# Finding the roughness height from a minimum

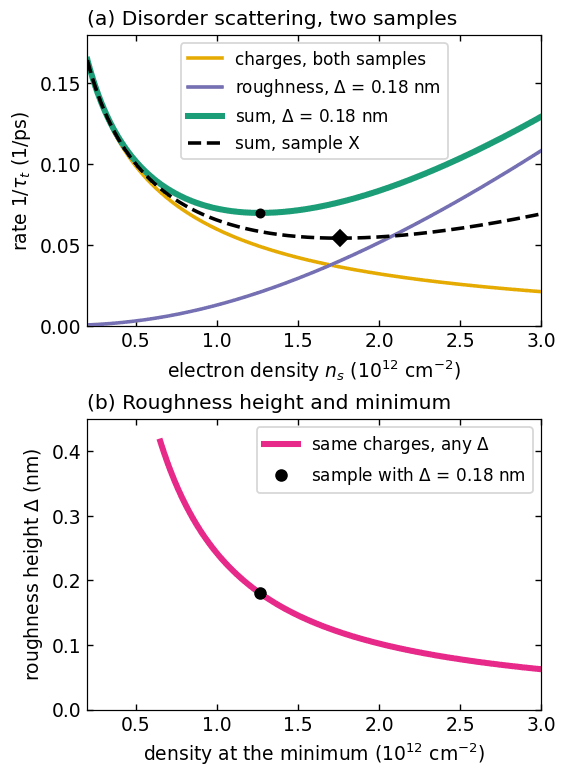

Sample X has an interface whose roughness height $\Delta$ we don't know. Let's get it from the dashed curve.

These are model calculations for a two-dimensional electron gas much like a silicon inversion layer, at low temperature, with static screening and without phonons. The rate $1/\tau_t$ tells how fast disorder destroys the electrons' forward momentum.

Start at the left edge of panel (a). Dashed and teal run together there, close to yellow: charged impurities dominate, and both samples have the same ones. Now go right. Yellow falls, because faster electrons are deflected less by the charges. Blue rises, because a denser gas is pressed harder against the rough interface.

Look at the black dot on teal. Directly below it, yellow is still more than twice as high as blue. A minimum needs equal and opposite slopes, not equal rates. The roughness rate scales as $\Delta^2$, so a smoother interface needs a higher density before its slope can cancel that of the charges.

So the position of the minimum encodes $\Delta$. Take the diamond on the dashed curve, drop straight down into panel (b), stop at the magenta line and read across to the left. Write down your value.

Now test it with heights instead of a position. At the right edge of panel (a), dashed is at about 0.07 and yellow at 0.02, in 1/ps. Roughness in sample X therefore contributes 0.05, against 0.11 on the blue curve. Hence

$$\Delta_X \approx 0.18\ \text{nm}\times\sqrt{\frac{0.05}{0.11}} \approx 0.12\ \text{nm}.$$

Compare that with what you wrote down.

Both routes assume that the bumps have the same lateral size in the two samples. And the minimum alone fixes only the balance of roughness against charges. It was the left edge, where the curves merge, that let us turn this balance into a height.

Timing: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
